THE PAGE BOUND ON HARMONIC GENERATION BY A NONLINEAR RESISTOR

A resistor whose current never falls as its voltage rises can convert at most the fraction 1/n² of its radio-frequency input power into the n-th harmonic. The derivation compares the device with itself at two instants. At each "Predict" line, stop and write down your answer before reading on.

1. Premises and conventions

(a) The device is memoryless: its current at time t is i(t) = f(v(t)), where f is single-valued and non-decreasing.

(b) The steady state is periodic with the period 2π/ω of the drive, and v and i are square-integrable over a period.

(c) The embedding circuit, which includes the load, consists of linear, time-invariant, passive elements. The sources act at ω and at dc alone, and their internal impedances are also linear, time-invariant and passive.

Peak phasors are used:

v(t) = V₀ + Σ Re(V_m e^{imωt}),  i(t) = I₀ + Σ Re(I_m e^{imωt}),  m = 1, 2, 3, …

Current is counted positive when it enters the terminal at which v is positive. The average power absorbed by the device at frequency mω is then

P_m = ½ Re(V_m I_m*).

A negative P_m means that the device delivers power at that frequency.

Predict: which sign can P_m have for m ≥ 2?

There is no source at these frequencies, and a linear time-invariant circuit does not transfer power from one frequency to another. The circuit around the device is passive, so it can absorb power at mω but cannot supply it. Hence

D_m = −P_m ≥ 0 for m ≥ 2,

where D_m is the power that the device delivers at the m-th harmonic.

2. Compare two instants

Take the voltages at t and at t + τ. If the later voltage is higher, the later current is at least as high. If the later voltage is lower, the later current is at most as high. If the voltages are equal, so are the currents, because f is single-valued. In each case

[v(t+τ) − v(t)] · [i(t+τ) − i(t)] ≥ 0.  (1)

This step uses no derivative of f, so a characteristic with corners is covered.

Predict: what happens to the dc terms V₀ and I₀ in (1)?

They cancel in the differences. What remains of the m-th harmonic is its phasor multiplied by e^{imφ} − 1, with φ = ωτ.

Now average (1) over one period. By Parseval's theorem, products of different harmonics average to zero, and the m-th harmonic contributes

½ Re(V_m I_m*) |e^{imφ} − 1|² = 2 P_m (1 − cos mφ),

because |e^{imφ} − 1|² = 2 − 2 cos mφ. The average of a non-negative quantity is non-negative, so

Σ P_m (1 − cos mφ) ≥ 0, summed over m ≥ 1, for every φ.  (2)

3. Extract the bound

Move the harmonics to the other side of (2):

P₁ (1 − cos φ) ≥ Σ D_m (1 − cos mφ), summed over m ≥ 2.

Each term on the right is non-negative. Dropping those above some finite N preserves the inequality. For 0 < φ < 2π, division by 1 − cos φ > 0 gives

P₁ ≥ Σ D_m (1 − cos mφ)/(1 − cos φ), summed over 2 ≤ m ≤ N.  (3)

Predict: which φ turns the ratio in (3) into m²?

Let φ tend to zero. Since 1 − cos y = y²/2 + terms of order y⁴, the ratio tends to m². The sum in (3) is finite, so the limit may be taken term by term:

P₁ ≥ Σ m² D_m, summed over 2 ≤ m ≤ N.

This holds for every N. The partial sums increase with N and stay below P₁, so the full series converges and obeys

Σ m² D_m ≤ P₁, summed over m ≥ 2.  (4)

Keeping a single term of (4) gives, for P₁ > 0,

D_n / P₁ ≤ 1/n², n ≥ 2.  (5)

This is the Page bound at the device terminals.

It remains to include the embedding. Let P_in be the net power that the source feeds into the circuit at ω. The passive elements between source and device absorb a non-negative part of it, so P₁ ≤ P_in. At nω, the load receives at most what the device delivers, so P_load,n ≤ D_n. Therefore

P_load,n ≤ D_n ≤ P₁/n² ≤ P_in/n².

Tuning the passive circuit cannot lift the load power above P_in/n².

Predict: can dc bias power raise the limit?

No. The dc terms cancelled in (1), so the limit remains P₁/n² for any bias. Inequality (4) also limits all harmonics together: since m² ≥ 4 for m ≥ 2, it gives Σ D_m ≤ P₁/4. Energy conservation then requires at least three quarters of P₁ to become heat in the device or dc power delivered to the bias circuit.

4. Can the bound be approached?

Take the exponential characteristic

i = I_s [exp(v/U) − 1], with I_s > 0 and U > 0.

Write θ = ωt and choose the voltage

v = V₀ + A g(θ), g(θ) = cos θ − (1/n²) cos nθ, A > 0.

The embedding short-circuits every harmonic except the fundamental and the n-th.

Predict: where in the cycle does the current peak?

The slope is g′(θ) = −sin θ + (1/n) sin nθ. For 0 < θ < π and n ≥ 2, |sin nθ| < n sin θ. This follows by induction from

|sin nθ| ≤ |sin (n−1)θ| |cos θ| + |cos (n−1)θ| sin θ,

because |cos θ| < 1 in this interval. Thus g falls from θ = 0 to θ = π. Since g is even, its maximum in the cycle is at θ = 0.

Define x = A/U and the pulse shape w(θ) = exp{x[g(θ) − g(0)]}, whose peak value is 1. Then i = I_p w(θ) − I_s, where I_p = I_s exp{[V₀ + A g(0)]/U}. The harmonic current amplitudes are

I_m = I_p C_m, C_m = (1/π) ∫ w(θ) cos mθ dθ, integrated from −π to π.

The n-th voltage phasor is −A/n². If C_n > 0, it is opposite in sign to the current phasor, and the device delivers power to a resistive load. With P₁ = ½ A I₁ and D_n = ½ (A/n²) I_n,

D_n/P₁ = (1/n²) C_n/C₁.  (6)

As x grows, the weight w concentrates at θ = 0. Outside any fixed interval around zero, g lies below g(0) by at least some δ > 0, so the weight there is at most 2π e^{−xδ}. In a smaller interval where g exceeds g(0) − δ/2, the weight is at least a positive constant times e^{−xδ/2}. The outside share therefore tends to zero. Both cosines equal 1 at θ = 0, so C_n/C₁ → 1 and

D_n/P₁ → 1/n² as x → ∞.

No smaller constant can replace 1/n² in (5) for this class of devices.

5. Numerical illustration: a 200 GHz resistive doubler

Consider a model of a GaAs Schottky doubler with output at 200 GHz and input at 100 GHz. Resistive mode means here that the junction carries conduction current alone and follows the exponential law of section 4. The temperature is 300 K and the diode absorbs P₁ = 5 mW at the input frequency.

The model uses an assumed ideality factor a = 1.2 and an assumed fundamental voltage amplitude A = 1 V. The embedding is lossless apart from the load at the second harmonic.

Predict: what is the largest possible output power?

For n = 2, the bound is

D₂ ≤ P₁/4 = 1.25 mW.

Now evaluate the model with the voltage shape of section 4.

Step 1. The voltage scale is U = a k_B T/q = 31.0 mV, where q is the elementary charge. Hence x = A/U = 32.2.

Step 2. Integrating the pulse shape gives C₁ = 0.380 and C₂ = 0.286.

Step 3. The current amplitudes follow from the absorbed power: I₁ = 2P₁/A = 10 mA and I₂ = I₁ C₂/C₁ = 7.51 mA. The bias V₀ sets I_p to the value that gives this I₁.

Step 4. The second-harmonic voltage amplitude is A/4, so the required load resistance at the diode is R₂ = A/(4I₂) = 33.3 Ω.

Step 5. Equation (6) gives the conversion efficiency

D₂/P₁ = C₂/(4C₁) = 18.8 %,

and the output power D₂ = 0.939 mW.

Predict: why is this below the bound of 1/4?

Integration by parts over the cycle gives

C₁ − C₂ = (x/π) ∫ w(θ) [g′(θ)]² dθ > 0, integrated from −π to π.

The current pulse has a finite width, and current flows while the voltage is changing. This makes C₂ smaller than C₁ and the efficiency smaller than 1/4. The efficiency found here belongs to the model with its assumed parameters. The limit of 1.25 mW follows from premises (a) to (c) and the absorbed power, whatever values are assumed for a and A.

The conversion efficiency D₂/P₁ of the model doubler is plotted against the fundamental voltage amplitude A, with T = 300 K, a = 1.2 and P₁ = 5 mW held fixed. It rises with A towards the bound of 1/4 and stays below it over the whole range shown.

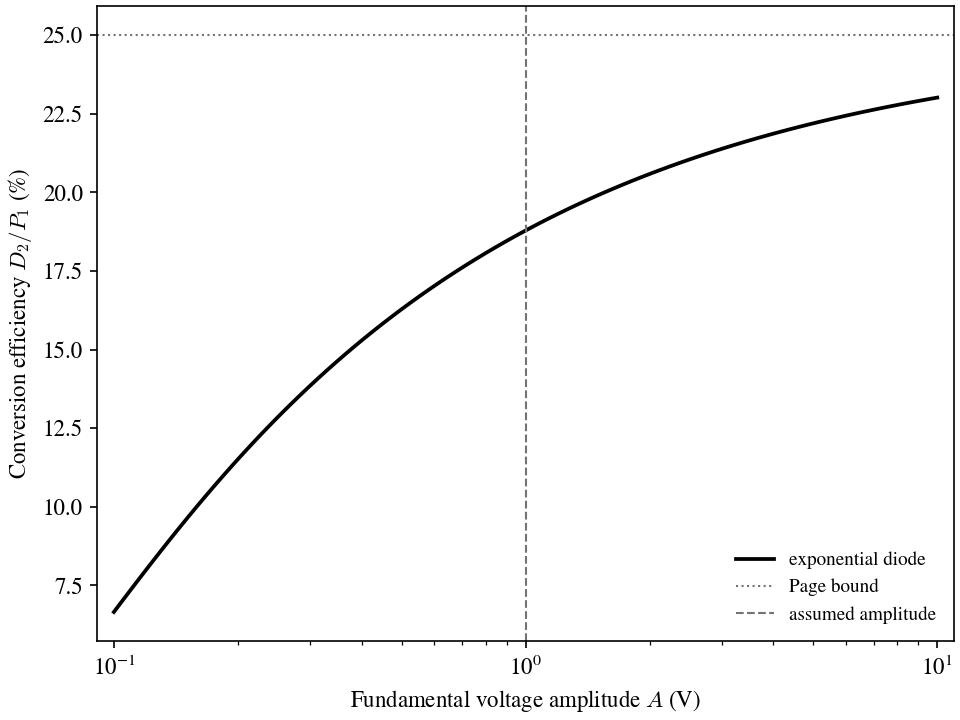

